# Reading the quartic coupling from a quantum critical $T^2$ law

## Data

A SrTiO₃ film is held at the tensile strain where ferroelectric order sets in at $T=0$. These rounded readings of its in-plane relative permittivity $\varepsilon$ are made for the exercise:

| $T$ (K) | $\varepsilon$ |
|---|---|
| 10 | 104000 |
| 20 | 24000 |
| 30 | 10100 |

At 20 K the soft-mode frequency is $f=$ 0.300 THz. Independent standard errors are 1% in $\varepsilon$ and 2% in $f$; temperatures are taken as error-free. We seek the mode strength $\Omega_p$ and quartic coupling $b$.

## Model

Assume a three-dimensional medium with two in-plane polarisation components, no long-range dipolar forces, temperature-independent parameters and wavevectors $q<\Lambda$. With mode velocity $v$, bare stiffness $D_0$ and $b>0$, the SI energy density is

$$U=\sum_{i=1}^{2}\frac{\dot P_i^2+D_0P_i^2+v^2|\nabla P_i|^2}{2\varepsilon_0\Omega_p^2}+\frac b4(P_1^2+P_2^2)^2 .$$

In the unpolarised state, the self-consistent Gaussian approximation replaces $(P_1^2+P_2^2)P_1$ by $4\langle P_1^2\rangle P_1$. The modes then obey $\omega^2=D+v^2q^2$, the susceptibility is $\chi=\varepsilon-\varepsilon_\infty=\Omega_p^2/D$ with background permittivity $\varepsilon_\infty$, and

$$D=D_0+4b\varepsilon_0^2\Omega_p^4\int\frac{d^3q}{(2\pi)^3}\frac{\hbar}{2\omega}\coth\frac{\hbar\omega}{2k_BT}.$$

## The quadratic law

Critical strain means $D=0$ at $T=0$. Subtracting this condition, with $w=vq$ and Bose occupation $n(\omega)$, gives

$$D=g\int_0^{v\Lambda}w^2\left[\frac{1}{2\omega}-\frac{1}{2w}+\frac{n}{\omega}\right]dw,\qquad g=\frac{2b\hbar\varepsilon_0^2\Omega_p^4}{\pi^2v^3}.$$

Define $\Theta=\hbar v\Lambda/k_B$ and $y=\hbar\sqrt D/k_BT$. For $T\ll\Theta$ and $\sqrt D\ll v\Lambda$, the first two terms integrate to $-(D/4)[\ln(2\Theta/yT)-1/2]$ and the third to $(k_BT/\hbar)^2J(y)$, where

$$J(y)=\int_0^\infty\frac{x^2\,dx}{E(e^E-1)},\qquad E=\sqrt{x^2+y^2}.$$

Dividing by $gD$ yields

$$\frac1g=\frac{J(y)}{y^2}-\frac14\left[\ln\frac{2\Theta}{yT}-\frac12\right].\tag{1}$$

Temperature affects $y$ through the logarithm alone, so

$$\chi^{-1}=y^2\left(\frac{k_BT}{\hbar\Omega_p}\right)^2\tag{2}$$

is **quadratic in $T$ up to logarithms**. As $T\to0$, $y\to0$ and $J\to\pi^2/6$, giving $y^2\simeq2\pi^2/[3\ln(\Theta/T)]$.

## Inversion

Equation (1) contains $g$ and $\Theta$ in the combination $1/g+\tfrac14\ln\Theta$, so these data cannot separate them. We assume $v=$ 5000 m/s and $\Lambda=\pi/a$, with the compiled room-temperature lattice constant $a=$ 3.905 Å (Zhang 2017). Then $\Theta=$ 307 K. For $\varepsilon_\infty$ we take the compiled value 5.2 (Pishtshev 2010).

The readings at 20 K give the model's parameters:

1. Since $\sqrt D=2\pi f$, $\Omega_p/2\pi=f\sqrt\chi=$ 46.5 THz.
2. With $y=$ 0.720, equation (1) gives $g=$ 1.14.
3. Hence $b=\pi^2v^3g/(2\hbar\varepsilon_0^2\Omega_p^4)=$ 1.17 × 10¹⁰ J m⁵/C⁴.

The unused readings check the model. Equations (1) and (2) predict $\varepsilon=$ 1.04 × 10⁵ at 10 K and 1.01 × 10⁴ at 30 K, both within one standard error of the data. Holding $y$ constant would give 9.60 × 10⁴ and 1.07 × 10⁴, each off by more than three standard errors: the data resolve the logarithm.

The figure compares equations (1) and (2) with a pure $T^2$ law and with the readings, showing $\chi T^2$ as a percentage of its value at 20 K for fixed $g=$ 1.14 and $\Theta=$ 307 K. The pure law is a horizontal line, whereas the logarithm makes $\chi T^2$ fall as the film warms. The readings follow the falling curve, lying 8.4% above the line at 10 K and 5.3% below it at 30 K.

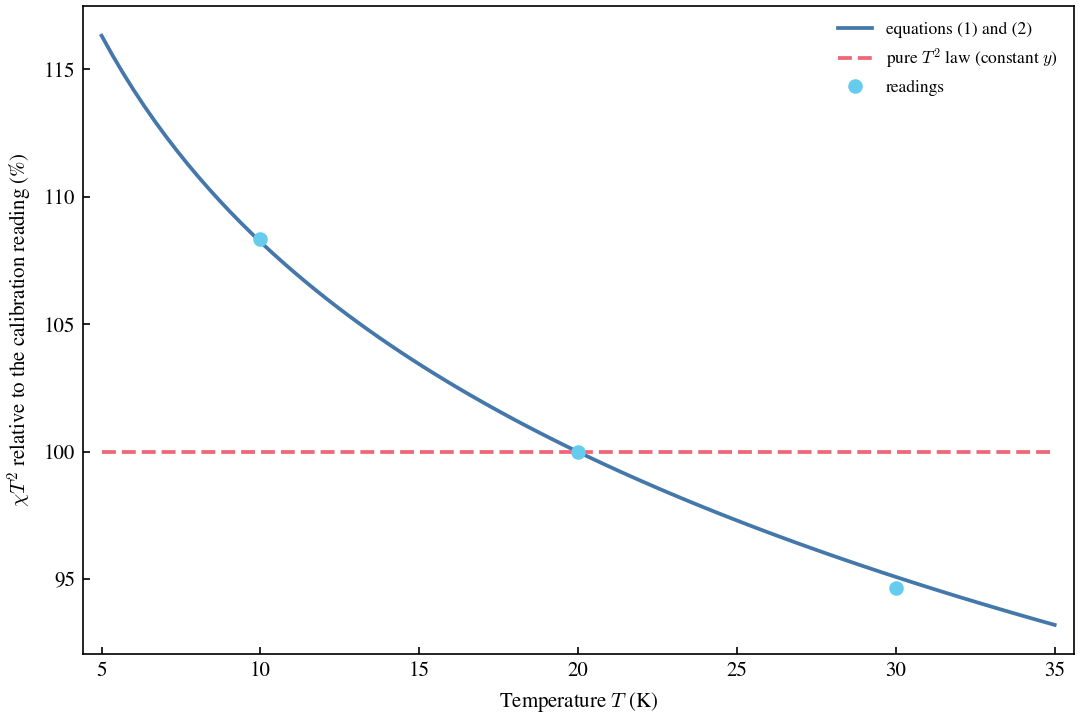

## Error propagation

Integration by parts gives $J'(y)=-yK$, with $K=\int_0^\infty dx/[E(e^E-1)]$. Differentiating (1) at fixed $T$ and $\Lambda$ then gives

$$\delta\ln g=S\,\delta\ln f+\frac g4\,\delta\ln v,\qquad S=g\left(\frac{2J}{y^2}+K-\frac14\right).$$

Here $S=$ 4.76. With $\delta\ln\chi=\delta\varepsilon/\chi$, steps 1 and 3 give

$$\delta\ln\Omega_p=\delta\ln f+\tfrac12\,\delta\ln\chi,$$

$$\delta\ln b=(S-4)\,\delta\ln f-2\,\delta\ln\chi+\left(3+\frac g4\right)\delta\ln v .$$

At fixed $v$, adding the independent contributions in quadrature gives first-order standard errors of 2.1% in $\Omega_p$, 9.5% in $g$ and 2.5% in $b$. Because $g$ and $\Omega_p^4$ both rise with $f$, the frequency error partly cancels in $b$. Each percent of error in the assumed velocity shifts $b$ by 3.3%, more than its standard error from the readings.